**Resistance and capacitance of a column line from its ramp lag**

Dear colleague,

Your column line can be characterised from its two ends and one tap. The readings below are made for this exercise and rounded as data are. The line is 36 mm long, starts at zero volts and is driven at one end by a ramp of slope $s$. The far end is open and the taps draw no current. Lag means driven-end voltage minus local voltage at the same instant. All readings are taken 1 µs after the ramp starts.

| Quantity | Value | Standard error |
|---|---|---|
| slope $s$ | 0.100 V/µs | 0.001 V/µs |
| lag $d_1$ at 18 mm | 3.8 mV | 0.1 mV |
| lag $d_2$ at 36 mm | 5.0 mV | 0.1 mV |
| driver current $I$ | 19.8 µA | 0.2 µA |

The errors are independent and include rounding. We want the total resistance $R$ and total capacitance $C$, both spread uniformly.

**Model.** At fractional distance $x$, Ohm's law and charge conservation give $RC\,\partial_t v=\partial_x^2 v$, with $v(0,t)=st$ and $\partial_x v(1,t)=0$. Once settled, every point rises at rate $s$, so the lag $u=st-v$ obeys $u''=-sRC$, $u(0)=0$, $u'(1)=0$. Hence

$$u(x)=A\left(x-\tfrac{x^2}{2}\right),\quad A=sRC,\qquad I=\frac{u'(0)}{R}=sC.$$

**Settling.** With $k_n=(n+\tfrac12)\pi$, $n=0,1,\dots$, the zero start gives

$$u(x,t)=A\left[x-\tfrac{x^2}{2}-\sum_n\frac{2}{k_n^3}\sin(k_nx)\,e^{-k_n^2t/RC}\right].$$

The slowest time constant is $\tau=4RC/\pi^2$. Since $k_n>1$ and $\sum_n 2/k_n^2=1$, the lag and the current differ from their settled values by at most $Ae^{-t/\tau}$ and $sCe^{-t/\tau}$.

**Inversion.** The taps have weights $g_1=3/8$ and $g_2=1/2$. Least squares with equal errors $\sigma_d$ gives

$$A=\frac{g_1d_1+g_2d_2}{g_1^2+g_2^2},\qquad \sigma_A=\frac{\sigma_d}{\sqrt{g_1^2+g_2^2}}=\frac{8\sigma_d}{5}.$$

Thus $A$ = 10.0 ± 0.16 mV. The residuals, 0.032 and −0.024 mV, are smaller than $\sigma_d$. Then

$$R=\frac{A}{I},\qquad C=\frac{I}{s},\qquad \tau=\frac{4A}{\pi^2s}.$$

The fractional distance $x$ runs from the driven end to the open end in the plot of the settled lag $u(x)$, with $A$ held at its fitted value of 10.0 mV. The curve passes close to both tap readings and levels off at the open end, where no current flows.

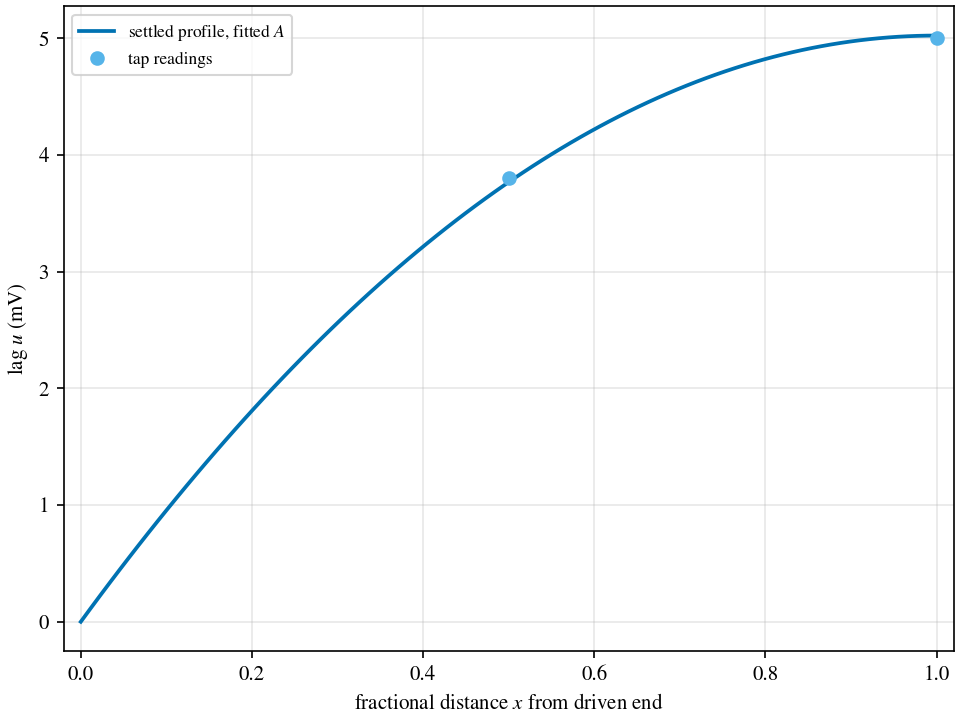

**Errors.** To first order,

$$\frac{\delta R}{R}=\frac{\delta A}{A}-\frac{\delta I}{I},\qquad \frac{\delta C}{C}=\frac{\delta I}{I}-\frac{\delta s}{s},\qquad \frac{\delta\tau}{\tau}=\frac{\delta A}{A}-\frac{\delta s}{s}.$$

Independent terms add in quadrature:

- $R$ = 507 ± 9.6 Ω
- $C$ = 198 ± 2.8 pF
- $\tau$ = 40.7 ± 0.77 ns

At the reading time $e^{-t/\tau}$ is 2.2 × 10⁻¹¹, which puts both settling bounds below the reading errors and justifies the settled formulas.

The shared current reading gives $R$ and $C$ the relative covariance $-(\sigma_I/I)^2$, a correlation coefficient of −0.38. In $\tau$ the current error cancels. Treating $R$ and $C$ as independent would inflate the error of $\tau$ to 0.96 ns. For $R$, the lag readings contribute more variance than the current reading, so the same fractional cut in error reduces the error of $R$ more when made in $\sigma_d$ than in $\sigma_I$.

Yours,
Martin